## Logarithmic rise of a stored 0 in a cooled DRAM cell

### Problem

A model DRAM cell consists of an n-channel access transistor and a storage capacitor whose other plate is at a fixed potential. The node stores a 0, so its voltage is $V=0$ at $t=0$. The bitline is then held at $V_B$ = 1.0 V, with wordline and body at fixed potentials. Voltages are measured from the body, and current is positive when it flows from the bitline into the node.

| Quantity | Value |
|---|---|
| Storage capacitance $C_s$ (assumed, same at both temperatures) | 10 fF |
| Leakage $I_0$ at $V=0$ and $T_1$ (assumed) | 300 pA |
| Activation energy $E_a$ of $I_0$ (assumed) | 0.15 eV |
| Initial temperature $T_1$ | 300 K |
| Temperature after cooling $T_2$ | 77 K |
| Hold time $t_h$ | 100 s |
| Permitted rise $V_m$ | 50 mV |

The leakage is rescaled by the assumed law $I_0(T)\propto \exp(-E_a/kT)$, with a prefactor independent of temperature.

Find (a) the node voltage after $t_h$ at $T_2$, (b) the same at $T_1$, and (c) the time in which the node reaches $V_m$ at $T_2$.

### Solution

**Leakage current.** The premises are a long channel in weak inversion, transport by diffusion, and no other leakage path. The mobile charge is taken as too small to affect the surface potential, which the fixed wordline and body then hold constant along the channel. The node is at a lower voltage than the bitline and therefore acts as the source. With $v_t=kT/q$, Boltzmann statistics give the electron densities per area at the two channel ends:

$$N_S=N_0e^{-V/v_t},\qquad N_D=N_0e^{-V_B/v_t}.$$

For channel width $W$, length $L$ and diffusion coefficient $D$, steady diffusion gives

$$I(V)=\frac{qWD}{L}(N_S-N_D)=I_s\left(e^{-V/v_t}-b\right),$$

where $I_s=qWDN_0/L$ and $b=e^{-V_B/v_t}$. The leakage at $V=0$ is thus $I_0=I_s(1-b)$. No subthreshold slope factor multiplies $v_t$, because the source voltage changes while the surface potential does not.

**Node voltage.** Charge conservation, with charge treated as continuous, requires $C_s\,dV/dt=I(V)$. Setting $u=e^{V/v_t}$ turns this into a linear equation:

$$\frac{du}{dt}=\frac{I_s}{C_sv_t}(1-bu),\qquad u(0)=1.$$

Its solution is

$$u=1+\frac{1-b}{b}\left(1-e^{-y}\right),\qquad y=\frac{bI_st}{C_sv_t}.$$

For $y\ll1$, $1-e^{-y}\approx y$, and hence

$$V(t)=v_t\ln\left(1+\frac{t}{\tau}\right),\qquad \tau=\frac{C_sv_t}{I_0}.$$

Substituting this $V$ into the definition of $y$ gives

$$y=\frac{t/\tau}{e^{V_B/v_t}-1}=\frac{e^{V/v_t}-1}{e^{V_B/v_t}-1}.$$

The condition $y\ll1$ therefore holds when $V$ lies several $v_t$ below $V_B$.

**Values after cooling.** The thermal voltage falls from 25.9 mV at $T_1$ to 6.64 mV at $T_2$. The assumed activation law gives

$$I_0(T_2)=I_0(T_1)\exp\left[-\frac{E_a}{k}\left(\frac1{T_2}-\frac1{T_1}\right)\right],$$

which is 1.51 × 10⁻¹⁷ A. The time constant at $T_2$ is then

$\tau_2$ = (10 fF)(6.64 mV)/(1.51 × 10⁻¹⁷ A) = 4.39 s.

**(a) Hold at $T_2$.** The node reaches

$V$ = (6.64 mV) ln[1 + (100 s)/(4.39 s)] = **21.0 mV**.

A current fixed at $I_0$ would give $I_0t_h/C_s$ = 151 mV. The difference is the self-limitation: each rise of $V$ by $v_t$ divides the source term of the current by $e$.

**(b) Hold at $T_1$.** Here $\tau_1=C_sv_t/I_0$ = 8.62 × 10⁻⁷ s, so

$V$ = (25.9 mV) ln[1 + (100 s)/(8.62 × 10⁻⁷ s)] = **480 mV**.

Cooling reduces the rise by a factor of 22.8. This is the product of 3.90 from the smaller $v_t$ and 5.86 from the smaller logarithm.

**(c) Time to the permitted rise.** Inverting the formula gives

$$t_m=\tau_2\left(e^{V_m/v_t}-1\right),$$

so

$t_m$ = (4.39 s)[exp(50 mV / 6.64 mV) − 1] = **8220 s**.

The constant-current estimate $C_sV_m/I_0$ is 33.1 s, shorter by a factor of 248. Once $t\gg\tau_2$, each further decade of time adds $v_t\ln10$ = 15.3 mV.

Self-limited leakage and a current fixed at $I_0$ are compared by the time each needs to raise the node to a voltage $V$, with $T_2$ = 77 K, $C_s$ = 10 fF and $I_0$ = 1.51 × 10⁻¹⁷ A held fixed. The two times nearly agree for rises well below $v_t$. At larger $V$ the self-limited time becomes a straight line on the logarithmic scale and leaves the constant-current estimate far below it at $V_m$.

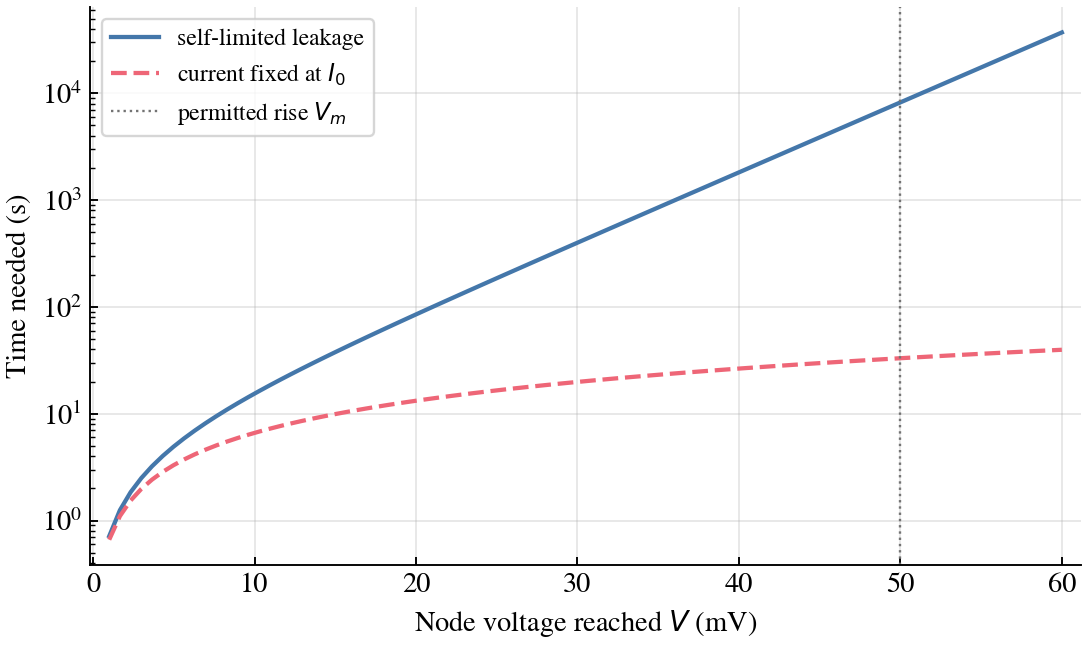

**Check of the condition.** The largest $y$ in the three parts occurs in (b) and equals 1.84 × 10⁻⁹. The condition $y\ll1$ is therefore met throughout, and the three results hold for the model cell under the stated premises.